Question: How do the Larkin length, threshold field and washboard frequency of a pinned 2D Wigner crystal scale?

I have a two-dimensional electron crystal with a disordered donor layer set back by 100 nm. Over what distance does the crystal stay rigid, what field makes it slide, and at what frequencies does it respond when pinned and when sliding? Dimensional analysis leaves me stuck, because the shear modulus and the square root of the force variance per area have the same units. I also can't tell whether the range of the random force is the setback or the lattice constant. What are the limiting regimes, where do they cross over, and what are the numbers?

Answer

You can get past the dimensional problem by rescaling displacements and positions separately. The range of the force is proportional to the setback when the donors are close, and to the lattice constant when they are distant. In the distant case the setback enters through an exponential factor in the strength of the force.

1. The crystal

Take classical point electrons of charge −e, mass m and sheet density n, at zero temperature and zero magnetic field, in a uniform dielectric of relative permittivity ε with a neutralising background. In SI units their repulsion is C/r, with C = e²/(4πε₀ε). They form a triangular lattice without dislocations. Its lattice constant a₀ and the length G of its six shortest reciprocal vectors obey

n = 2/(√3 a₀²),   G = 4π/(√3 a₀) = g√n,   g = (8π²/√3)^(1/2) = 6.75.

Let u(r) be a slowly varying displacement. A transverse wave of wave number q has the stiffness μq² per area, where μ is the shear modulus, and travels at c_t = √(μ/(nm)). A longitudinal wave changes the density by −n∇·u. The Coulomb kernel 2πC/q then gives it the stiffness bq at small q, with b = 2πCn².

To find μ, use Ewald's formula for a planar Bravais lattice. The energy per electron is C√n [Σ h(s) − 2], where h(s) = erfc(√π s)/s and s = |X|√n runs over the nonzero lattice vectors X = (x, y). A shear x → x + βy changes |X|² by 2βxy + β²y². Expanding to second order in β and averaging over each sixfold shell gives the energy per area μβ²/2, with

μ = ηC n^(3/2),   η = (1/8) Σ [s²h″(s) + 3s h′(s)] = 0.245.   (1)

2. The random force

The donors lie in a plane at distance d. Model their density fluctuation as Gaussian white noise, ⟨δN(r) δN(r′)⟩ = N_d δ(r − r′), where the brackets denote the disorder average. For independently placed donors N_d is their density; here it is a free parameter.

An electron sees the potential energy V with Fourier amplitudes V_q = −2πC e^(−qd) δN_q/q. Its spectrum is

S(q) = N_d (2πC)² e^(−2qd)/q².

For slowly varying u the electron density is n[1 − ∇·u + Σ exp(iQ·(r − u))], summed over the nonzero reciprocal vectors Q. The term ∇·u is unchanged by a uniform translation, so it does not pin at this order; section 6 treats its effect. The other terms give a force per area F(r, u) = nV(r) Σ iQ exp(iQ·(r − u)). On distances large compared with a₀ and d its correlator is

⟨F_i(r, u) F_j(r′, u′)⟩ = δ(r − r′) n² Σ Q_i Q_j S(Q) cos[Q·(u − u′)].   (2)

By sixfold symmetry this equals Δ δ_ij δ(r − r′) at u = u′, which defines the variance Δ. For a small difference w = |u − u′|, half the trace of the coefficient of δ(r − r′) is Δ[1 − w²/(4ξ²)], which defines the range ξ. Both follow from one lattice sum:

Z(d) = Σ e^(−2|Q|d),   Δ = 2π²n²N_d C² Z,   ξ² = 4Z/Z″,   (3)

where the primes on Z are derivatives with respect to d.

3. Dimensional analysis

Both μ and √Δ are energies per area, so units allow the Larkin length R_c to be ξ times any function of μ/√Δ. The form of the energy fixes that function.

Take the crystal to be incompressible, ∇·u = 0; section 6 gives the size of the compression. Measure u in units of ξ, positions in units of a length R, and time in units of T. The constraint keeps its form, and the four energies carry these factors:

shear: μ(ξ/R)²R² = μξ²
pinning: √Δ ξR
drive by a field E: neEξR²
kinetic: nmξ²R²/T²

The pinning factor is linear in R because white noise summed over an area R² grows as the square root of that area. The shear factor does not depend on R, so pinning wins beyond R ~ μξ/√Δ. Choose this R, and choose the units of E and T so that the last two factors also equal μξ². No parameter then remains apart from the shape of the correlator (2). At fixed shape the Larkin length, threshold field and pinning frequency therefore scale as

R_c ~ μξ/√Δ,   neE_T ~ μξ/R_c²,   ω₀ ~ c_t/R_c.   (4)

The continuum description used here requires R_c ≫ a₀ and R_c ≫ d.

4. Larkin length, threshold field and pinning frequency

To attach prefactors to (4), adopt the following closure. Evaluate the random force at u = 0, represent the pinning wells by a spring constant k per area, and choose k so that the mean square shear displacement equals ξ²:

⟨u²⟩ = ∫ d²q/(2π)² Δ/(μq² + k)² = Δ/(4πμk) = ξ².   (5)

Define R_c = √(μ/k), the length at which shear and spring are equally stiff. Define E_T as the field that stretches the spring by ξ. Then

R_c = 2√π μξ/√Δ,
neE_T = kξ = μξ/R_c² = Δ/(4πμξ),
ω₀ = √(k/(nm)) = c_t/R_c.   (6)

The numerical prefactors of these three quantities belong to this closure. Eliminating k gives eE_T = mω₀²ξ, a relation that does not contain the disorder strength.

Short distances. Inserting 2(1 − cos q·R) in the integral (5) gives the shear part, caused by the pinning force alone, of the mean square relative displacement of two points a distance R apart. This part is B(R) = 2ξ²[1 − (R/R_c) K₁(R/R_c)], with K₁ the modified Bessel function. For R ≪ R_c,

B(R) ≈ [ΔR²/(4πμ²)] [ln(2R_c/R) + 1/2 − γ],

where γ is Euler's constant. The growth law ΔR²/μ² thus carries a logarithm. It comes from waves with 1/R_c < q < 1/R, which strain and rotate the whole region between the two points.

Weak and strong damping. Add a friction force −(m/τ) du/dt on each electron, and keep the uniform spring k in place of the random wells. The line shape that follows belongs to this closure, which omits broadening by disorder. The elastic stiffnesses vanish at q = 0, so a uniform field of angular frequency ω drives a damped oscillator, and

Re σ(ω) = (ne²τ/m)/[1 + τ²(ω − ω₀²/ω)²].

The maximum is at ω₀ for any τ. The half-maximum points are ω± = √(ω₀² + 1/(4τ²)) ± 1/(2τ). For ω₀τ ≫ 1 they are ω₀ ± 1/(2τ) + 1/(8ω₀τ²). For ω₀τ ≪ 1 they are ω₀²τ(1 − ω₀²τ²) and (1 + ω₀²τ²)/τ, the edges of a broad plateau. The two terms under the root are equal at ω₀τ = 1/2.

5. Large and small setback

Putting (1) and (3) into (6) gives

N_d R_c² = 8η²n/(πZ″).   (7)

The Coulomb constant cancels, because stiffness and disorder are both proportional to it. Hence R_c is independent of ε and m, while E_T ∝ 1/ε and ω₀ ∝ 1/√(εm). At any setback, R_c ∝ 1/√N_d, E_T ∝ N_d and ω₀ ∝ √N_d.

Large setback, Gd ≫ 1. The first two shells of reciprocal vectors have six members each, of lengths G and √3 G. With p = exp[−2(√3 − 1)Gd],

Z ≈ 6e^(−2Gd)(1 + p),   Z″ ≈ 24G²e^(−2Gd)(1 + 3p).

To first order in p, equations (3) and (6) become

ξ = (1 − p)/G,
R_c = [η/(g√(3πN_d))] e^(Gd) (1 − 3p/2),
E_T = (3πg/η)(CN_d/e) e^(−2Gd) (1 + 2p),
ω₀² = (3πg/η)(CN_d G/m) e^(−2Gd) (1 + 3p).   (8)

The range tends to 1/G = √3 a₀/(4π), whatever the setback. The reason is that the lattice picks out the Fourier components of V at its own reciprocal vectors, and the setback sets their amplitude.

Since G = g√n, these results are not power laws in the density. The logarithmic derivatives with respect to n are Gd/2 for R_c, −Gd for E_T and 1/4 − Gd/2 for ω₀.

Small setback, Gd ≪ 1. Many shells now contribute, and Poisson summation turns Z into a sum over the direct lattice, including X = 0:

1 + Z = [d/(πn)] Σ (4d² + |X|²)^(−3/2).

Let S₃ and S₅ be the sums of |X|⁻³ and |X|⁻⁵ over the nonzero lattice vectors. Expansion in d gives

Z = 1/(8πnd²) − 1 + [d/(πn)](S₃ − 6d²S₅ + …),
Z″ = [3/(4πnd⁴)](1 − 48d⁵S₅ + …).

The leading variance is Δ = πnN_d C²/(4d²). With their leading corrections the results are

ξ = √(2/3) d (1 − 4πnd²),
R_c = η√(32/3) (nd²/√N_d)(1 + 24d⁵S₅),
E_T = √(3/2) [CN_d/(16ηe n^(3/2) d³)](1 − 4πnd²),
ω₀² = [3CN_d/(32ηm n^(3/2) d⁴)](1 − 48d⁵S₅).   (9)

Here the range is proportional to the setback, and the laws are powers: R_c ∝ nd², E_T ∝ n^(−3/2)d⁻³ and ω₀ ∝ n^(−3/4)d⁻². The premise R_c ≫ a₀ requires N_d ≪ n³d⁴.

Crossovers. The two asymptotes of ξ meet at Gd = √(3/2), which separates the power laws from the exponential laws.

The range first grows in proportion to the setback and then levels off at 1/G, a fixed fraction of the lattice constant. The plot shows this for Gξ from the lattice sum (3), which depends on Gd alone and rounds off the corner between the leading terms of (9) and (8). At the density n = 10¹⁰ cm⁻² assumed in section 8, your setback of 100 nm gives Gd = 6.75, far out on the plateau.

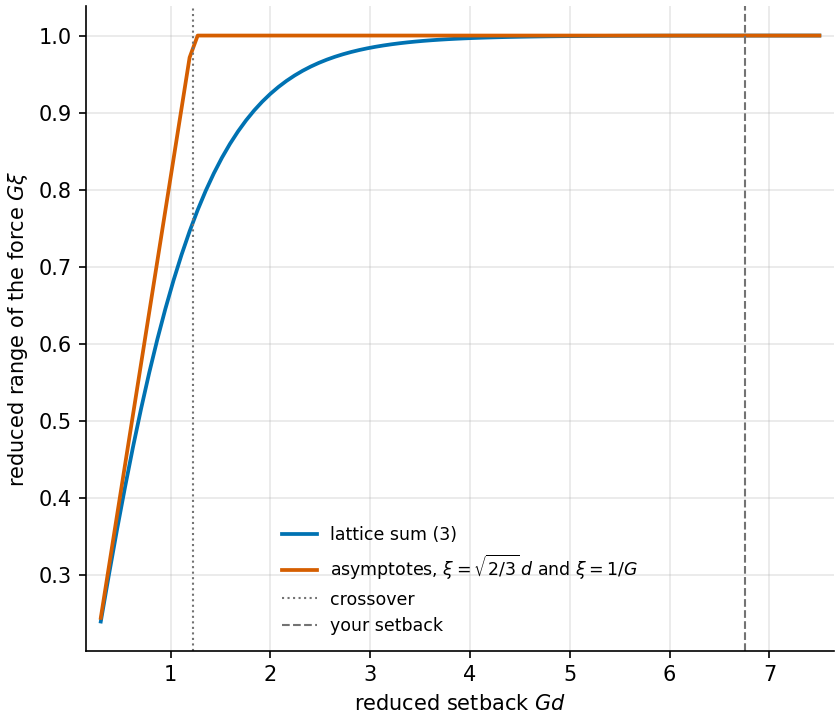

A second crossover concerns discrete, independently placed donors. For their summed force to be Gaussian, a Larkin area must hold many of them, N_d R_c² ≫ 1. By (7) this number is independent of N_d and increases with Gd. By the leading term of (8) it equals 1 at

Gd = ln(g√(3π)/η) = 4.44.

For such donors this necessary condition therefore excludes the power-law regime. Equation (9) describes disorder that is Gaussian by assumption.

6. Compression and disorder strength

Compression by the pinning force. The stiffnesses μq² and bq are equal at q = 1/ℓ, where

ℓ = μ/b = η/(2π√n) = 0.0363 a₀.

This length is below the lattice constant, so shear is the softer response throughout the continuum range. To find the longitudinal share, replace μq² by bq in (5). For Gd ≫ 1, cut the integral off at q = 1/d, the limit of the white-noise form (2). With Y = R_c²/(ℓd),

⟨u_L²⟩/ξ² = 2(ℓ/R_c)² [ln(1 + Y) − Y/(1 + Y)].   (10)

This is the longitudinal displacement caused by the pinning force alone. It vanishes as (ℓ/R_c)² times a logarithm when the disorder becomes weak.

Compression by the smooth potential. For Gd ≫ 1 the term −n∇·u couples to V at wave numbers of order 1/d. Minimising the Coulomb energy gives the density response δn_q = e^(−qd) δN_q, so that ⟨δn²⟩ = N_d/(8πd²).

A longitudinal wave at angle φ to a given reciprocal vector strains the lattice along that vector by −(δn/n)cos²φ, and the angular average of cos⁴φ is 3/8. The strain changes the local G in the same proportion. The exponent 2Gd therefore acquires the variance

ζ² = (2Gd)² (3/8) N_d/(8πn²d²) = (√3π/2) N_d/n.   (11)

For the Gaussian disorder of section 2, using the unstrained G in (8) amounts to the premise ζ² ≪ 1, in which the setback has cancelled. The disorder strength thus has two upper bounds, one from R_c ≫ a₀, d and one from ζ² ≪ 1.

Discrete donors need a further condition. By the same density response, one donor compresses the lattice beneath it isotropically by δn/n = 1/(2πnd²). This shifts the exponent 2Gd by g²/(2πGd), whatever N_d. For (8) to describe discrete donors, that shift must also be small.

7. Sliding and the washboard frequency

Let the crystal move with mean speed v, so that the sheet current density is j = nev. By (2), the force belonging to Q oscillates at the angular frequency Q·v. For motion along a row, the lattice returns to itself after a distance a₀, so every Q·v is a multiple of 2πv/a₀. The total pinning force, and with it the current at fixed field, is then modulated at the washboard frequency

f = v/a₀ = j/(nea₀)   (12)

and its harmonics. This frequency contains neither Δ nor μ, and at fixed current it scales as 1/√n.

For motion at an angle θ to a row, the first shell gives three frequencies: (2f/√3)|sin θ| and (2f/√3)|sin(θ ± π/3)|, with f = v/a₀. At small θ the washboard line splits into f(1 ± θ/√3), and a slow line appears at 2f|θ|/√3.

Fast sliding. Take Gd ≫ 1 and motion along a row, keep the shear modes, and work to first order in Δ. Two of the six shortest vectors are perpendicular to the motion and give a static force, which dissipates nothing. The other four carry the variance 2Δ/3 and drive the crystal at ω = 2πf. The oscillating displacement δu has the mean square

⟨δu²⟩ = (2Δ/3) ∫ d²q/(2π)² 1/[(μq² − nmω²)² + (nmω/τ)²]
= (2/3) ξ² (ω₀²τ/ω) Φ,   Φ = π/2 + arctan ωτ.   (13)

The second line uses Δ/(4πμ) = nmω₀²ξ² from (6). The field supplies the power lost to friction, so neEv = (nm/τ)(v² + ω²⟨δu²⟩). With ωξ/v = √3/2 this gives

E = mv/(eτ) + E_T Φ/√3.   (14)

No spring was used in this calculation: E_T enters as an abbreviation for Δ/(4πμξne). The offset from Ohm's law therefore reproduces the field scale of (4) independently of the closure.

For ωτ ≪ 1 the offset is (E_T/√3)(π/2 + ωτ). For ωτ ≫ 1 it is (E_T/√3)(π − 1/(ωτ)). It doubles between the two limits, with the crossover at ωτ = 1.

The expansion requires ⟨δu²⟩ ≪ ξ². By (13) this means ω ≫ ω₀²τ, or speeds well above

v_T = eE_T τ/m = ω₀²τξ.

This speed marks the crossover between motion dominated by pinning and nearly free sliding. The white-noise form of the force also requires q_ω d ≪ 1, where q_ω = [ω²(ω² + 1/τ²)]^(1/4)/c_t is the wave number at which μq² equals the magnitude of the inertial and friction terms.

8. Numbers for a setback of 100 nm

Take a model semiconductor layer with the Gaussian disorder of section 2 and these assumed parameters: ε = 10, m = 0.5 electron masses, n = 10¹⁰ cm⁻², N_d = 2 × 10⁸ cm⁻² and τ = 100 ps. The results below are those of this model.

The crystal has a₀ = 107 nm, μ = 5.65 × 10⁻⁹ J/m² and c_t = 1.11 × 10⁴ m/s. The setback gives Gd = 6.75. The crossover Gd = √(3/2) lies at d = 18.1 nm, and N_d R_c² = 1 lies at d = 65.7 nm. Your setback exceeds both, and p = 5.1 × 10⁻⁵, so the leading terms of (8) apply:

ξ = 14.8 nm
√Δ = 4.15 × 10⁻¹¹ J/m²
R_c = 7.15 μm, or 66.6 lattice constants
E_T = 0.102 V/m
ω₀/2π = 248 MHz

The checks on the premises are ζ² = 0.054 and, for the pinning force alone, a longitudinal share (10) of 6.4 × 10⁻⁶. As N_d is raised, ζ² reaches 1 at 3.7 × 10⁹ cm⁻², whereas (8) would give R_c = a₀ at 8.9 × 10¹¹ cm⁻². The smooth strain thus sets the tighter bound. The single-donor shift g²/(2πGd) = 1.07 is not small, so the numbers for this Gaussian model do not carry over to discrete donors.

Adding 10 nm to the setback multiplies R_c by 1.96 and divides E_T by 3.86. Changing the density to the assumed values 5 × 10⁹ cm⁻² and 2 × 10¹⁰ cm⁻², at fixed d and N_d, gives:

n (cm⁻²) | Gd | R_c (μm) | E_T (V/m) | ω₀/2π (MHz) | ζ²
5 × 10⁹ | 4.77 | 0.990 | 5.33 | 1510 | 0.11
10¹⁰ | 6.75 | 7.15 | 0.102 | 248 | 0.054
2 × 10¹⁰ | 9.55 | 117 | 3.80 × 10⁻⁴ | 18.0 | 0.027

At the middle density ω₀τ = 0.156, which is on the strongly damped side. With the uniform spring of section 4, the pinned conductivity stays above half its maximum from 37.7 MHz to 1.63 GHz. The crossover to nearly free sliding is at v_T = 3.59 m/s, or j = 5.76 × 10⁻⁵ A/m. The crossover ωτ = 1 follows at j = 0.00274 A/m.

Between these two currents, take j = 0.001 A/m along a row. The speed is 62.4 m/s, with ⟨δu²⟩/ξ² = 0.085 and q_ω d = 0.056, so both small parameters of section 7 are below one tenth. Equation (14) gives an Ohmic field of 1.77 V/m plus a pinning offset of 0.113 V/m, and equation (12) puts the washboard line at f = 581 MHz.